Residual edge lift of a bowed wafer on a vacuum chuck: comments in the margin

THE RESULT UNDER COMMENT. A circular wafer of radius R, bending stiffness D and Poisson ratio ν has the free upward curvature k. A uniform pressure p holds it to a rigid flat chuck. For l ≪ R it keeps a lifted rim of width l and edge height δ:

l = √[2D(1+ν)k/p],  δ = D(1+ν)²k²/(2p).

Comment 1, at "free upward curvature k"

Let w(r) be the height of the midplane above its position in flat contact, so that w ≥ 0. Curvature counts as positive when the wafer is concave upward. The unloaded wafer has the shape kr²/2 with k > 0: its edge stands above its centre.

The premises on the wafer are these. It is a linear elastic plate of thickness h with small slopes. Its free curvature comes from a strain that is equal in all in-plane directions, uniform over the area and linear through the thickness. The flattened wafer then carries bending moments but no in-plane force. In-plane forces caused by the deflection itself are left out. Until Comment 7, normals to the midplane stay normal to it.

Stress answers to the departure from the free shape. In an isotropic plate the radial moment per unit length is therefore

M = D[(w″ − k) + ν(w′/r − k)] = D[w″ + νw′/r − (1+ν)k].

Where the wafer lies flat, w = 0 and M = −D(1+ν)k. Flat means free of curvature, not free of moment. This stored moment lifts the rim. Write

c = (1+ν)k,  M₀ = Dc.

The factor 1+ν enters because flattening removes the curvature k in two directions, and the circumferential part acts on the radial moment through ν.

Comment 2, at "uniform pressure p"

Here p is the total downward load per area, the same on the flat part and on the lifted rim. This presumes that the gap below the rim is at the chuck vacuum. The chuck pushes upward where it touches. It does not pull, it exerts no friction, and it applies no couple.

Comment 3, at "l ≪ R"

Let x = r − (R − l) run outward from the contact line x = 0 to the free edge x = l. Across the rim w′ changes over the length l, so w″ is of order w′/l, while the circumferential curvature w′/r is of order w′/R. Their ratio is of order l/R. To leading order the circumferential curvature is zero, and

M = D(w″ − c).

The rim is thus a straight strip that bends in one direction, with D rather than a beam stiffness, because its circumferential curvature is held at zero. The constant c keeps the factor 1+ν: dropping w′/r does not drop the free curvature k in that direction.

Comment 4, at the unstated conditions on the contact line

The position of the contact line is unknown, so one condition more is needed than for a clamped strip. There are three at x = 0.

(a) w = 0, since the wafer is continuous.

(b) w′ = 0, since a kink would have infinite bending energy.

(c) w″ = 0 on the rim side. Take a slice around the contact line and let its width shrink to zero. The chuck may press on it with a concentrated force but not with a couple, so M is continuous. On the flat side M = −Dc, and on the rim side M = D(w″ − c). Equality gives w″(0) = 0.

Now cut the rim at x and look at the part between x and l. Its edge is free. The load on it is p(l − x) per unit length of rim, with the lever arm (l − x)/2, and it bends the strip concave downward. Hence

D(w″ − c) = −p(l − x)²/2.  (A)

This satisfies both free-edge conditions, M(l) = 0 and M′(l) = 0. Putting x = 0 and w″(0) = 0 into (A) gives

pl²/2 = Dc = M₀,  so l = √[2D(1+ν)k/p].

The width is therefore set by a balance of moments: the pressure on the rim, acting about the contact line, equals the moment stored in the flat wafer.

Comment 5, at "edge height"

Insert c = pl²/(2D) into (A):

w″ = (p/2D)[l² − (l − x)²] = (p/D)(lx − x²/2).

Integrate twice, with w′(0) = 0 and w(0) = 0:

w′ = (p/D)(lx²/2 − x³/6),
w = (p/D)(lx³/6 − x⁴/24) = px³(4l − x)/(24D).

The last form is positive for 0 < x ≤ l, so the rim does clear the chuck. At the edge

δ = w(l) = pl⁴/(8D).

With l² = 2Dc/p this becomes

δ = (p/8D)(4D²c²/p²) = Dc²/(2p) = D(1+ν)²k²/(2p).

The height is proportional to k²/p, the width to √(k/p).

Comment 6, at "keeps a lifted rim": could another shape do as well?

The solution assumed one flat region and one lifted rim. The energy shows that no other strip shape competes. Per unit length of rim, and up to a constant,

E[w] = ∫ [D(w″ − c)²/2 + pw] dx.

Let v ≥ 0 be any other shape that joins the flat wafer with zero height and slope at some depth inside the contact region. Put η = v − w. Expanding the square gives

E[v] − E[w] = ∫ Dη″²/2 dx + ∫ (Mη″ + pη) dx.

Integrate Mη″ by parts twice. The end terms vanish, because M = M′ = 0 at the free edge and η = η′ = 0 at the inner end. In the contact region M is constant. In the rim M′ = p(l − x), so M″ = −p, which cancels the pressure term there. At x = 0 the slope M′ jumps from 0 to pl, which leaves plη(0). Since w = 0 throughout the contact region, η = v there, and

E[v] − E[w] = ∫ Dη″²/2 dx + pl v(0) + p ∫ v dx (contact region).

Every term is at least zero. The sum vanishes only if η″ = 0 everywhere, and with η = η′ = 0 at the inner end this means v = w. The solution is the unique minimum.

The last two terms also show how the chuck pushes back: with the pressure p under the flat part, and with a line force pl at the contact line, which carries the load on the rim.

Comment 7, at "thin plate": what transverse shear does

Let normals now rotate by an angle θ that may differ from w′. The moment is M = D(θ′ − c), and the transverse force is S = K(w′ − θ). For a shear stress that is parabolic through the thickness,

τ = (3/2)(S/h)(1 − 4z²/h²),  ∫ τ² dz = (6/5)S²/h.

The shear energies, half of S²/K and half of ∫ τ² dz/G, are equal for K = 5Gh/6, where G is the transverse shear modulus. Define the length

λ = √(D/K), with λ ≪ R.

Balance of moments reads M′ = −S. In the rim S = −p(l − x), and (A) holds with θ′ in place of w″.

In the contact region w = 0, so S = −Kθ and Dθ″ = Kθ. The solution that decays inward is θ = θ(0) exp(x/λ), which gives θ′(0) = θ(0)/λ.

At the contact line θ is continuous. A line force f ≥ 0 from the chuck would make S drop by f on passing outward, so that w′(0+) = −f/K. But w ≥ 0 requires w′(0+) ≥ 0. Hence f = 0 and w′(0+) = 0. It follows that

θ(0) = −S(0)/K = pl/K = plλ²/D,  θ′(0) = plλ/D.

Continuity of M makes θ′ continuous. Equation (A) at x = 0 then gives

c − pl²/(2D) = plλ/D,  or l² + 2lλ = l₀²,

where l₀ = √(2Dc/p) is the width from Comment 4. The positive root is

l = √(l₀² + λ²) − λ.

Shear narrows the rim. For the height, integrate θ′ once:

θ = plλ²/D + cx − p[l³ − (l − x)³]/(6D).

Then w′ = θ − p(l − x)λ²/D. Integrating from 0 to l,

δ = pl²λ²/(2D) + cl²/2 − pl⁴/(8D).

Substitute c = p(l² + 2lλ)/(2D):

δ = (p/8D)(l⁴ + 4l³λ + 4l²λ²) = (p/8D)(l² + 2lλ)² = pl₀⁴/(8D).

The edge height is the same as without shear. In this plate model the formula for δ needs no shear correction, while the formula for l does.

Comment 8, at "l ≪ R" again: the first correction for the ring

Return to normals that stay normal, and keep the circumferential curvature. Let Δw = w″ + w′/r. Balance of moments on a ring element, with the load outside r spread over the circumference 2πr, gives

D(Δw)′ = p(R² − r²)/(2r).

At the contact radius w′ = w″ = 0, so Δw = 0 there. With s = r/R, ε = l/R and a = 1 − ε,

Δw = (pR²/2D) g(s),  g(s) = ln(s/a) − (s² − a²)/2.

Since rΔw = (rw′)′,

w′ = (pR³/2D) J(s)/s,  J(s) = ∫ t g(t) dt from a to s.

The free edge requires M = 0, which is Δw − (1−ν)w′/R = c at r = R. With ε₀ = l₀/R and c = pl₀²/(2D) this reads

ε₀² = g(1) − (1−ν)J(1).

For small ε, g(1) = ε² + ε³/3 + … and J(1) = 2ε³/3 + …, so

ε₀² = ε²[1 − (1−2ν)ε/3 + …],
l = l₀[1 + (1−2ν)l₀/(6R) + …].

The edge height is (pR⁴/2D) times the integral of J(s)/s from a to 1. Exchanging the order of integration turns that integral into −∫ t g(t) ln t dt. With t = 1 − y,

−t ln t = y − y²/2 + …,
g = ε² − y² + (ε³ − y³)/3 + ….

Integration over y from 0 to ε gives ε⁴/4 + ε⁵/30 + …. Writing δ₀ for the strip result and inserting ε in terms of ε₀,

δ = δ₀[1 + (4/5 − 4ν/3)l₀/R + …].

Both corrections vanish with l₀/R, which proves the strip formulas as the limit l ≪ R.

Comment 9, at "D and ν": which values for a silicon crystal?

Take a wafer with a (001) surface. The stress normal to the surface is zero, which removes the normal strain and leaves the in-plane stiffnesses

Q₁₁ = C₁₁ − C₁₂²/C₁₁,  Q₁₂ = C₁₂ − C₁₂²/C₁₁,

with C₄₄ for in-plane shear. For a radius at the angle φ from [100], rotation of the strain gives

Q(φ) = Q₁₁ − (Q₁₁ − Q₁₂ − 2C₄₄) sin²(2φ)/2.

The free curvature k is equal in all in-plane directions. By the cubic symmetry it produces a moment that is equal in all in-plane directions too, with the stiffness B = Q₁₁ + Q₁₂. Circumferential curvature and twist are smaller than w″ by the order l/R, as in Comment 3. So

M = D(φ)w″ − M₀,  D(φ) = Q(φ)h³/12,  M₀ = Bkh³/12.

Comments 4 and 5 now apply at each φ:

l₀ = √(2M₀/p),  δ = M₀²/[2pD(φ)].

The thin-plate width is the same all around the wafer, but the edge height is not. The original formulas hold with D = D(φ) and 1+ν = B/Q(φ).

Along [100] and [110] mirror symmetry removes the coupling between bending and twist. There Comment 7 applies with G = C₄₄, the transverse shear modulus for every in-plane direction of a (001) plate.

Comment 10, at the numbers

A silicon wafer of diameter 300 mm has a free bow b = 200 µm and is held at p = 50 kPa. Bow here means the height of the free edge above the free centre. The thickness h = 775 µm and the (001) surface are assumed. The elastic constants are compiled values (listed by Oses 2018, temperature not stated): C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa, C₄₄ = 79.51 GPa.

Free curvature, from b = kR²/2:
k = 0.0178 m⁻¹.

Stored moment, with B = 180 GPa:
M₀ = Bkh³/12 = 0.124 N·m per metre.

Thin-plate rim width, from Comment 9:
l₀ = 2.23 mm, so that l₀/R = 0.0149.

Along [100]:
D = 5.47 N·m, λ = 0.326 mm,
width with shear l = 1.93 mm,
edge height δ = 28.2 nm.

Along [110]:
D = 6.58 N·m, λ = 0.358 mm,
width with shear l = 1.90 mm,
edge height δ = 23.5 nm.

These are results of the plate model with the assumed thickness and orientation, to leading order in l/R. The chuck reduces the edge height along [100] from the free bow to the fraction δ/b = 1.41 × 10⁻⁴ of it.

How is the remaining lift distributed across the rim? The height w, with shear included as in Comment 7, is plotted against the distance from the edge along [100] and [110], for b = 200 µm, p = 50 kPa and h = 775 µm. In both directions most of the rise comes in the outer half of the rim, and the two profiles, almost equal in width, separate towards the edge, which stands higher along [100].

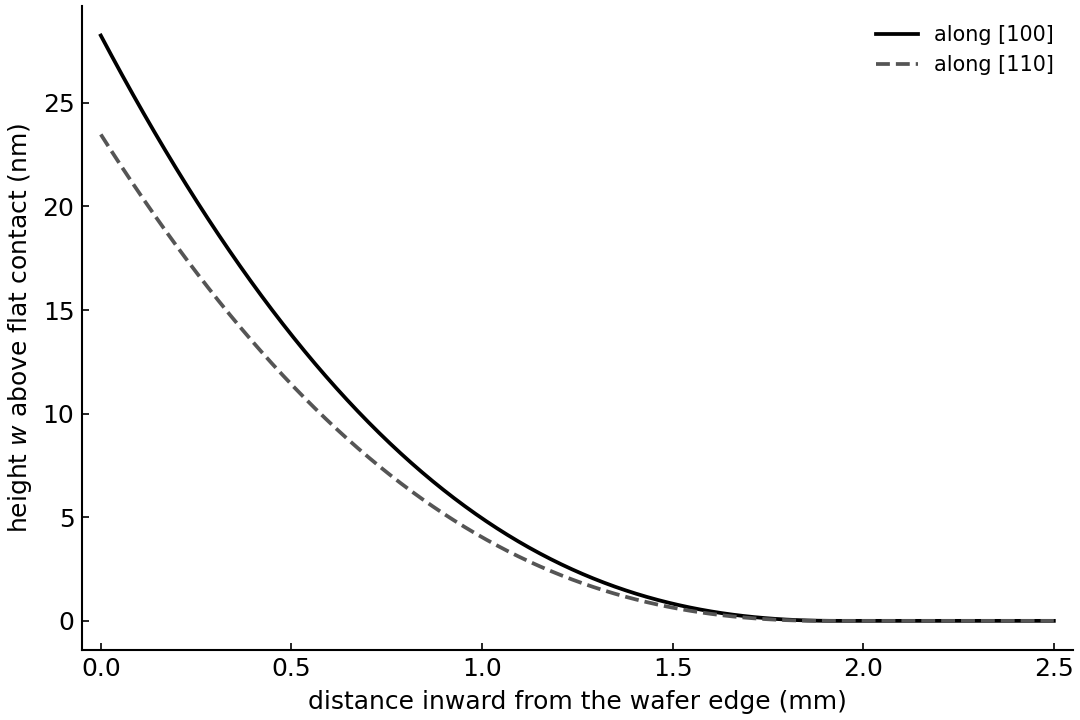

